\section*{Question: why does my flopping-mode qubit dephase at zero detuning?}

One electron in a silicon double dot has detuning $\varepsilon$, tunnel splitting $D$, Zeeman energy $B$ and transverse gradient energy $b$:
\begin{equation}
H=\tfrac12\left(\varepsilon\tau_z+D\tau_x+B\sigma_z+b\,\sigma_x\tau_z\right).
\label{eq:H}
\end{equation}
The qubit is the lowest pair of levels, with splitting $\hbar\omega(\varepsilon)$. My model assumes $D=$ 0.04 meV, $B=$ 0.024 meV and $b=$ 0.002 meV. The detuning is constant within a run and varies between runs as a zero-mean Gaussian of assumed rms $\sigma=$ 0.002 meV. Each run starts in an equal superposition of its own two qubit eigenstates, without relaxation. I want the coherence magnitude after $t=$ 5.0 $\mu$s.

\textbf{This attempt is wrong; where does it fail?} Since $\omega'(0)=0$,
\begin{equation}
\omega(\varepsilon)=\omega(0)+\omega'(0)\,\varepsilon=\omega(0),
\label{eq:bad}
\end{equation}
\begin{equation}
W(t)=\left|\left\langle e^{-i[\omega(\varepsilon)-\omega(0)]t}\right\rangle\right|=1 .
\end{equation}
So the coherence time is infinite.

\section*{Answer}

\textbf{Symptom.} Compare two runs, one at $\varepsilon=0$ and one at $\varepsilon=\sigma$. Diagonalising \eqref{eq:H} for both gives a relative phase of 3.82 rad after time $t$. Your attempt predicts zero.

\textbf{Faulty line.} Equation \eqref{eq:bad} drops the quadratic term. A vanishing first derivative makes $\omega$ stationary at one point, not constant around it.

\textbf{Mended derivation.} Squaring \eqref{eq:H} gives $4H^2=S+2M$, with
\begin{equation}
\begin{aligned}
S&=\varepsilon^2+D^2+B^2+b^2,\\
M&=\varepsilon B\,\tau_z\sigma_z+\varepsilon b\,\sigma_x+DB\,\tau_x\sigma_z .
\end{aligned}
\end{equation}
The three terms of $M$ anticommute pairwise, so $M^2=R^2$ with $R^2=\varepsilon^2(B^2+b^2)+D^2B^2$. As $\tau_y\sigma_x$ anticommutes with $H$, the levels come in pairs $\pm E$. They are $\pm\frac12\sqrt{S+2R}$ and $\pm\frac12\sqrt{S-2R}$, hence
\begin{equation}
\hbar\omega=\tfrac12\left(\sqrt{S+2R}-\sqrt{S-2R}\right).
\end{equation}
This is even in $\varepsilon$, which confirms $\omega'(0)=0$. Its curvature $K=\omega''(0)$ is
\begin{equation}
\begin{aligned}
\hbar K&=\frac12\left[\frac{1+q}{A_+}-\frac{1-q}{A_-}\right],\\
q&=\frac{B^2+b^2}{DB},\qquad A_\pm=\sqrt{(D\pm B)^2+b^2}.
\end{aligned}
\end{equation}
Now keep the expansion to second order, $\omega(\varepsilon)-\omega(0)=K\varepsilon^2/2$. The Gaussian average is
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-\varepsilon^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,
e^{-iK\varepsilon^2t/2}\,d\varepsilon
=\left(1+iK\sigma^2t\right)^{-1/2},
\end{equation}
whose magnitude is
\begin{equation}
W(t)=\left[1+(K\sigma^2t)^2\right]^{-1/4}.
\label{eq:W}
\end{equation}
For $|K|\sigma^2t\gg1$ this falls as $t^{-1/2}$, an algebraic decay. Because $\langle\varepsilon^2\rangle=\sigma^2$, the mean angular frequency also shifts, by $K\sigma^2/2$.

\textbf{Size of the error.} For your assumed parameters $K\sigma^2t=$ 7.66, so \eqref{eq:W} gives $W=$ 0.360 instead of 1. The attempt overstates the coherence by a factor of 2.78. Setting $W=1/e$ gives
\begin{equation}
t_{1/e}=\frac{\sqrt{e^4-1}}{|K|\sigma^2},
\end{equation}
which is 4.78 $\mu$s, not infinity. The attempt also misses a mean shift $K\sigma^2/(4\pi)$ of 122 kHz in ordinary frequency.

Your constant $W=1$ is set against the mended $W(t)$ of \eqref{eq:W} and its long-time form $(|K|\sigma^2t)^{-1/2}$ in the plot, with $D=$ 0.04 meV, $B=$ 0.024 meV, $b=$ 0.002 meV and $\sigma=$ 0.002 meV held fixed. The attempt agrees with the mended curve only at short times. By the marked $t_{1/e}$ the mended curve has all but joined the straight line of the algebraic decay.

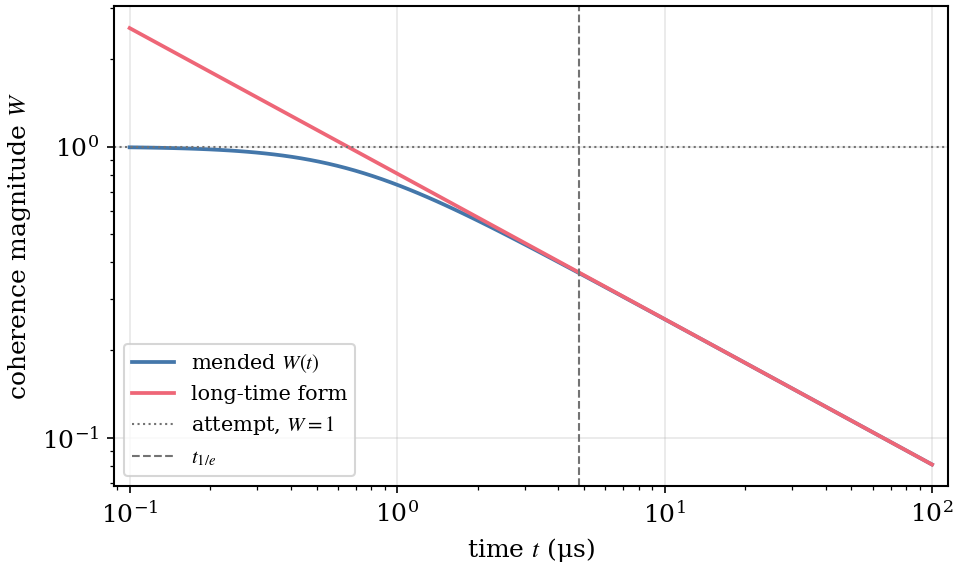

